Boron diffusion in silica with trace water: binding and mobility from three diffusivities and a hydroxyl reading

1. Data and task

A silica film holds a buried boron profile. It is annealed at 1473 K in a dry carrier gas with a controlled partial pressure p of water vapour. The readings below are made for this exercise and rounded as data are.

Effective boron diffusivity D, with one standard error:
- p = 0: D₀ = 0.021 ± 0.001 nm²/s
- p₁ = 1 Pa: D₁ = 0.098 ± 0.003 nm²/s
- p₂ = 36 Pa: D₂ = 0.263 ± 0.008 nm²/s
- p₃ = 9 Pa: D₃ = 0.194 ± 0.006 nm²/s

Hydroxyl concentration in a boron-free companion film, equilibrated at p₂ and the same temperature:
- f₂ = 2.0 × 10¹⁸ ± 0.1 × 10¹⁸ cm⁻³

Conventions:
- D is half the growth rate of the variance of the boron profile. The profile stays inside the film.
- Concentrations are numbers per volume.
- The reading errors are independent and include rounding. The pressures are first taken as error-free.

Wanted: the diffusivity D_b of bound boron, the diffusivity D_c of the mobile boron–hydroxyl complex, the binding constant K, and their errors. D₀, D₁, D₂ and f₂ fix the parameters. D₃ is kept back as a test.

2. Two populations, one diffusivity

Premises:
- Boron is either bound (concentration b) or in a complex with one hydroxyl (concentration c).
- The free hydroxyl concentration f is uniform and constant during an anneal.
- Capture has rate k₁fb, release has rate k₂c, and K = k₁/k₂.
- D_b, D_c, k₁ and k₂ do not depend on composition.

With z the depth, the balances are

∂b/∂t = D_b ∂²b/∂z² − k₁fb + k₂c
∂c/∂t = D_c ∂²c/∂z² + k₁fb − k₂c

Insert b and c proportional to exp(iqz − λt). A non-zero solution requires

λ² − λ[k₁f + k₂ + (D_b + D_c)q²] + q²(D_b k₂ + D_c k₁f) + D_b D_c q⁴ = 0.

One root tends to k₁f + k₂ as q → 0. It describes the relaxation of the two populations towards each other. The other root vanishes as q², and it describes the spreading of total boron:

λ/q² → (D_b k₂ + D_c k₁f)/(k₂ + k₁f).

Divide numerator and denominator by k₂:

D_eff = (D_b + K f D_c)/(1 + K f).   (1)

The same limit follows from local equilibrium. Set c = K f b, so that total boron is (1 + K f)b. Uniform f lets K f pass through the gradient, and the total flux is −(D_b + K f D_c) ∂b/∂z. Dividing by the gradient of total boron gives (1).

For D as defined in section 1, integrate the balances over depth. The total populations B of bound and C of complexed boron obey dB/dt = −dC/dt = −k₁fB + k₂C, and half the growth rate of the variance is (D_b B + D_c C)/(B + C). This equals (1) when C = K f B. The premise for using (1) is therefore exchange equilibrium between the total populations, which they approach at the rate k₁f + k₂.

3. Water pressure and hydroxyl

Water dissolves by opening a bridge:

H₂O(gas) + Si–O–Si ⇌ 2 SiOH.

Premises: ideal gas, dilute hydroxyl, a constant concentration of bridges, and equilibrium with the gas throughout the film. Mass action then makes f²/p constant:

f = s√p.   (2)

The gas fixes the free hydroxyl, so complex formation does not lower f. The coefficient s is taken to be the same with and without boron.

Define A = D_c − D_b and the excess Δ = D_eff − D_b. Subtract D_b from (1):

Δ = A K f/(1 + K f).   (3)

For K f → 0 this becomes Δ → A K s√p. The initial enhancement scales as the square root of the water pressure.

At finite K f the local exponent follows by differentiating ln Δ:

d ln Δ/d ln p = 1/[2(1 + K f)].   (4)

The factor 1/2 comes from (2), the remaining factor from the filling of the complex population. A log-log slope below 1/2 is thus compatible with dissociative dissolution.

4. What the diffusivities can determine

At p = 0, (1) gives D_b = D₀. Next define

u = K s√p₁,  r = √(p₂/p₁),  Δ₁ = D₁ − D₀,  Δ₂ = D₂ − D₀.

Here r = 6. Equation (3) becomes

Δ₁ = A u/(1 + u),  Δ₂ = A r u/(1 + r u).   (5)

K and s enter as a product. Diffusivities alone yield u and A, and the hydroxyl reading is needed to separate K from s.

Eliminate A:

Δ₂/Δ₁ = r(1 + u)/(1 + r u).

For r > 1 the right side falls steadily from r at u = 0 towards 1 at large u, since its derivative is −r(r − 1)/(1 + r u)². A positive solution therefore exists if 1 < Δ₂/Δ₁ < r, and it is unique. The data give Δ₂/Δ₁ = 3.14, inside this interval.

Solving for u, and then for A:

u = (rΔ₁ − Δ₂)/[r(Δ₂ − Δ₁)]   (6)
A = (r − 1)Δ₁Δ₂/(rΔ₁ − Δ₂)   (7)

Their product is the initial slope in √p, multiplied by √p₁:

G = uA = (r − 1)Δ₁Δ₂/[r(Δ₂ − Δ₁)].   (8)

5. Central values

Excesses: Δ₁ = 0.0770 nm²/s and Δ₂ = 0.242 nm²/s.

From (6) to (8):
- u = 0.222
- A = 0.423 nm²/s
- D_c = D₀ + A = 0.445 nm²/s
- G = 0.0941 nm²/s

At p₂ the ratio of complexed to bound boron is K f₂ = r u = 1.33. Hence

K = r u/f₂ = 6.67 × 10⁻¹⁹ cm³.   (9)

By (2), the hydroxyl concentration at p₁ is f₂/r = 3.33 × 10¹⁷ cm⁻³.

The local exponent (4) is 0.409 at p₁ and 0.214 at p₂. The mean log-log slope between these pressures is 0.320. Reading this slope as the exponent of the dissolution law would confuse saturation with chemistry.

At p₂ a fraction r u/(1 + r u) = 0.571 of the boron is complexed. The complexes contribute the fraction

r u D_c/(D_b + r u D_c) = 0.966

of the growth of the variance.

6. How reading errors enter

Let σ₀, σ₁, σ₂ be the standard errors of D₀, D₁, D₂. For small errors, a result Y has the variance

σ_Y² = Σᵢ (∂Y/∂Dᵢ)² σᵢ².

D₀ needs care: it enters both excesses. If Y depends on the excesses alone,

∂Y/∂D₀ = −∂Y/∂Δ₁ − ∂Y/∂Δ₂.   (10)

Treating Δ₁ and Δ₂ as independent would lose this common error.

Differentiate (7):

∂A/∂Δ₁ = −(r − 1)Δ₂²/(rΔ₁ − Δ₂)² = −6.05
∂A/∂Δ₂ = r(r − 1)Δ₁²/(rΔ₁ − Δ₂)² = 3.67

The signs have a direct reading. A higher D₁ makes the curve look more saturated and lowers its inferred plateau. A higher D₂ raises the plateau.

For D_c = D₀ + A, the derivative with respect to D₀ gains a direct term 1:

∂D_c/∂D₀ = 1 − ∂A/∂Δ₁ − ∂A/∂Δ₂ = 3.38.

The three contributions, each |derivative| × standard error, are:
- from D₀: 0.00337 nm²/s
- from D₁: 0.0181 nm²/s
- from D₂: 0.0294 nm²/s

Added in squares:

D_c = 0.445 ± 0.035 nm²/s.

D₂ supplies 71.7 percent of this variance. With the pressures kept, the same fractional cut in standard error therefore helps D_c most when made in D₂.

Differentiate (6):

∂u/∂Δ₁ = (r − 1)Δ₂/[r(Δ₂ − Δ₁)²]
∂u/∂Δ₂ = −(r − 1)Δ₁/[r(Δ₂ − Δ₁)²]

With (10) for the dry reading,

u = 0.222 ± 0.030.

The hydroxyl reading is independent of the diffusivities. Equation (9) then gives

(σ_K/K)² = (σ_u/u)² + (σ_f/f₂)²,

K = 6.67 × 10⁻¹⁹ ± 9.5 × 10⁻²⁰ cm³.

The relative error of K is 14 percent. Its part from u is 13 percent and its part from f₂ is 5.0 percent. A better hydroxyl reading alone cannot bring the error of K below the part from u.

7. The slope is known better than its factors

Put (5) into the derivatives of G and A:

∂G/∂Δ₁ = r(1 + u)²/(r − 1)
∂G/∂Δ₂ = −(1 + r u)²/[r(r − 1)]
∂A/∂Δ₁ = −(1 + u)²/[(r − 1)u²]
∂A/∂Δ₂ = (1 + r u)²/[r(r − 1)u²]

As u → 0 at fixed r, the first pair stays finite and the second pair grows as 1/u². In that limit Δ is proportional to √p, and two points on a straight line through the origin carry one parameter. The slope G survives. Its division into binding u and mobility A is lost.

The present data have curvature, but the trend remains visible in the relative standard errors:
- G: 6.2 percent
- A: 8.2 percent
- u: 13 percent

The product is better determined than either factor because the errors of the factors are opposed. Their covariance is

cov(A, u) = Σᵢ (∂A/∂Dᵢ)(∂u/∂Dᵢ)σᵢ²,

which gives the correlation coefficient −0.947. For the product, linear propagation gives

(σ_G/G)² = (σ_A/A)² + (σ_u/u)² + 2 cov(A, u)/(A u).

Dropping the last term would give 16 percent instead of 6.2 percent.

8. A finite shift as a check on linear propagation

Recompute A from (7) with D₁ moved by one standard error, all else fixed:
- D₁ lowered: A rises by 0.0198 nm²/s.
- D₁ raised: A falls by 0.0168 nm²/s.
- Linear estimate for both: 0.0181 nm²/s.

The asymmetry has a definite sign. The second derivative

∂²A/∂Δ₁² = 2r(r − 1)Δ₂²/(rΔ₁ − Δ₂)³

is positive while rΔ₁ > Δ₂. The upward shift of A thus exceeds the downward shift. The quoted symmetric errors are first-order errors.

9. Error of the pressure ratio

Now let the pressures be uncertain. A common scale factor in all pressures cancels in r and leaves D_c, u and K unchanged. It changes s, since s = f₂/√p₂.

An error in the ratio p₂/p₁ does matter. Differentiate (7) with respect to r and use (5):

∂ln A/∂ln r = −1/[(r − 1)u].

Since r is the square root of the pressure ratio,

∂ln A/∂ln(p₂/p₁) = −1/[2(r − 1)u] = −0.450.

To first order, overstating the ratio by 1 percent lowers A by 0.450 percent.

10. The reserved reading tests the square-root law

Invert (3):

1/Δ = 1/A + 1/(A K f).

Hence 1/Δ is linear in 1/f, and under (2) it is linear in 1/√p. The excess at p₃ follows by interpolation:

1/Δ₃ = w/Δ₁ + (1 − w)/Δ₂,
w = (1/√p₃ − 1/√p₂)/(1/√p₁ − 1/√p₂) = 0.200.

The predicted diffusivity is D₀ + Δ₃. Its derivatives are

∂Δ₃/∂Δ₁ = w(Δ₃/Δ₁)²,  ∂Δ₃/∂Δ₂ = (1 − w)(Δ₃/Δ₂)²,

and the derivative with respect to D₀ is 1 minus their sum.

Prediction: 0.190 ± 0.0043 nm²/s.
Reading: 0.194 ± 0.006 nm²/s.

D₃ did not enter the prediction, so the two variances add. The difference, reading minus prediction, is 0.49 combined standard errors.

Rival hypothesis: the active species is molecular water, dissolved by Henry's law with f proportional to p. Equation (1) is kept. Every √p in w is replaced by p, and the derivatives keep their form with the new w and Δ₃.

Rival prediction: 0.225 ± 0.0055 nm²/s.

The difference is now −3.9 combined standard errors. Both hypotheses reproduce the first three readings exactly, each with its own A and u. The fourth separates them: the square-root law agrees within one standard error, and the linear law misses by more than three.

The effective diffusivity D_eff is plotted against the water vapour pressure p at 1473 K for both laws, with D₀, D₁ and D₂ held at their readings. The curves meet at p₁ and p₂, and between these pressures the linear law runs higher. The reserved reading at 9 Pa lies close to the square-root curve and clearly below the linear one.

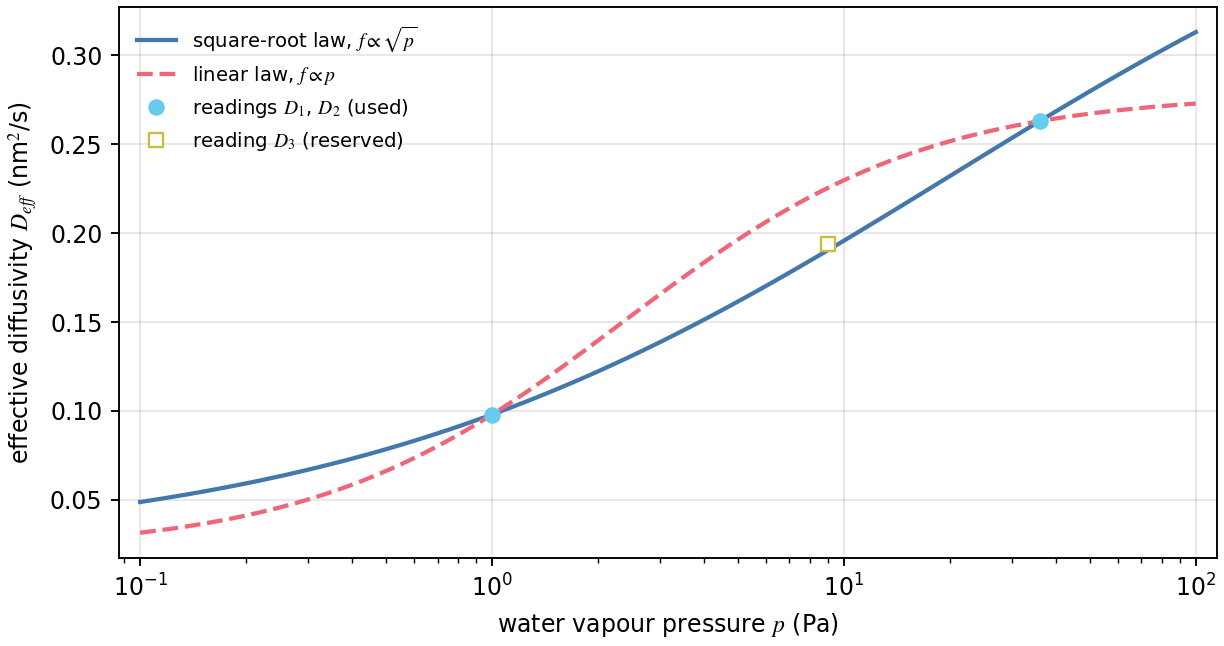

11. How dry the dry anneal must be

The inversion sets p = 0 for D₀. Suppose a residual pressure p_r remains. It raises the dry reading by

δ = A v/(1 + v),  v = u√(p_r/p₁).

Require δ to equal the standard error σ₀. Then v = σ₀/(A − σ₀), and

p_r = p₁ {σ₀/[u(A − σ₀)]}² = 1.13 × 10⁻⁴ Pa.

Below this pressure the moisture bias in D₀ is smaller than its standard error. The square makes the demand severe: for v → 0, halving the permitted bias divides the permitted residual pressure by four.

The bias is systematic. It raises D₀ and lowers both Δ₁ and Δ₂ by the same amount, so (10) carries it into A and u with its sign. Repeating the anneal at the same residual pressure does not average it away.